Resist index from the damping of the swing curve

Problem

A KrF scanner with wavelength λ = 248 nm and NA = 0.8 exposes a resist layer of thickness D = 500 nm through an open frame. The conventional source fills the pupil uniformly out to σNA. Thickness scans around D give the reciprocal of the dose-to-clear, which is taken as proportional to the energy coupled into the resist. A fit to each scan yields the relative amplitude A of its oscillation at D. The following values are made up for this exercise and rounded:

σ₁ = 0.3: A₁ = 9.92 %
σ₂ = 0.8: A₂ = 6.55 %

Each amplitude has a standard uncertainty of 0.05 percentage points, and D has one of 2 nm. The errors are independent; λ, NA and σ are taken as error-free. Find the resist index n, the amplitude A₀ that a very small source would give at this thickness, and the thickness at which the swing first vanishes for σ₂.

Model

An open frame does not diffract, so each source point sends one plane wave to the wafer. Waves from different source points add in energy. Let s be the sine of the angle of incidence in air, whose index is taken as 1. By Snell's law the sine in the resist is s/n, and the round-trip phase is

φ(s) = 4πD√(n² − s²)/λ.

To first order in s² (the paraxial limit),

φ(s) ≈ 4πnD/λ − 2πDs²/(nλ).

The swing is weak: one plane wave couples in an energy proportional to 1 + A₀ cos(φ + φ₀). The mean energy, A₀ and the reflection phase φ₀ are taken as equal for all angles and polarisations in the source.

A uniformly filled disc has equal weight per interval of w = s², from 0 to S² = (σNA)². With Φ = 4πnD/λ + φ₀, the average is

(1/S²) ∫₀^(S²) cos(Φ − 2πDw/(nλ)) dw = (sin u / u) cos(Φ − u),

u = πD(σNA)²/(nλ).

For u < π, the source therefore multiplies the amplitude by sin u / u and shifts the phase by −u. The first null is at u = π, which means D = nλ/(σNA)².

Solving for n and A₀

Write u for the value at σ₂ and q = (σ₁/σ₂)². The value at σ₁ is then qu. A₀ cancels in the ratio of the data:

r = A₂/A₁ = q sin u / sin(qu).

Two facts make the solution unique.

1. The resist index is above 1, so u < πD(σ₂NA)²/λ = 0.826π. This is below π, so both sines are positive.
2. The derivative of x cot x is (½ sin 2x − x)/sin²x, which is negative for 0 < x < π. Since q < 1, the quantity
K = qu cot(qu) − u cot u
is positive. Because d ln r / d ln u = −K, r falls steadily as u grows, and one u fits the data.

The data give r = 0.6603, and the numerical root is u = 1.525. Hence

n = πD(σ₂NA)²/(λu) = 1.702,
A₀ = A₁ qu / sin(qu) = 10.00 %.

The null thickness for σ₂ is D₀ = nλ/(σ₂NA)² = πD/u = 1030 nm.

The step from D to the null thickness D₀ follows the factor sin u / u until u reaches π. Its magnitude is plotted against resist thickness for both sources, with n = 1.702, λ = 248 nm and NA = 0.8 held fixed. For σ₂ it has fallen to 0.66 at D and reaches zero at D₀, while for σ₁ it stays close to 1 over the whole range.

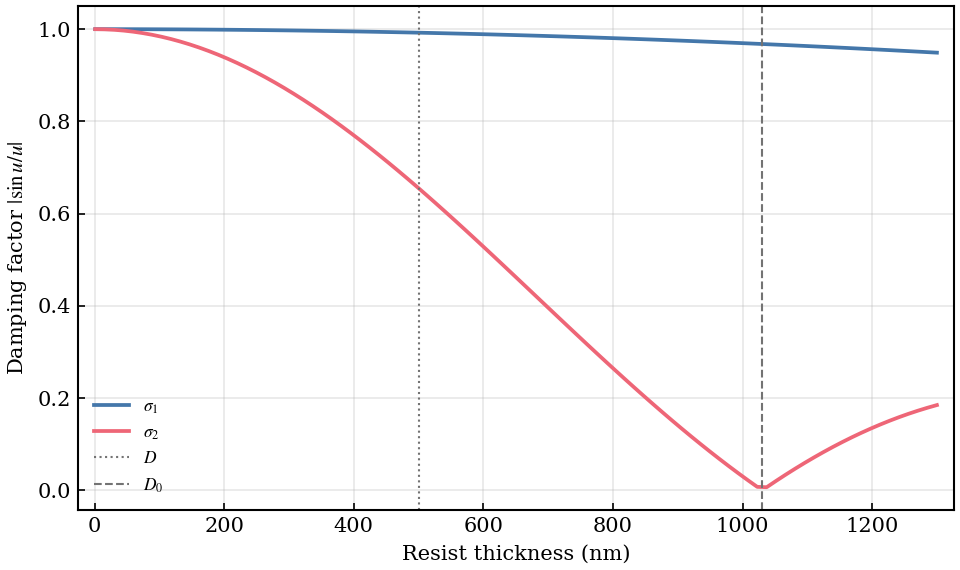

How the data errors carry through

For small errors, δ ln u = −δ ln r / K. Since n is proportional to D/u,

δn/n = (δA₂/A₂ − δA₁/A₁)/K + δD/D.

Here K = 0.914. Adding the independent terms in quadrature gives

(Δn/n)² = [(ΔA₁/A₁)² + (ΔA₂/A₂)²]/K² + (ΔD/D)²,

so Δn = 0.018. The largest term comes from A₂: it has the same absolute uncertainty as A₁ but is the smaller amplitude. D₀ = πD/u has the same relative error as n, so ΔD₀ = 11 nm.

For A₀, set g = 1 − qu cot(qu). Differentiating A₀ = A₁ qu / sin(qu) gives

δA₀/A₀ = (1 + g/K) δA₁/A₁ − (g/K) δA₂/A₂.

With g/K = 0.017, the uncertainty of A₀ is 0.05 percentage points. The error of D does not enter, because r alone fixes u.

What the error bar leaves out

Δn covers the data errors, not the paraxial step. Between the centre and the edge of the source at σ₂, the unexpanded phase changes by 4πD[n − √(n² − S²)]/λ, while the paraxial one changes by 2u. At the inferred n the unexpanded change is larger by 3.8 %, compared with Δn/n = 1.1 %. The inferred n is thus the index of the paraxial model. 

Result

n = 1.702 ± 0.018
A₀ = (10.00 ± 0.05) %
D₀ = (1030 ± 11) nm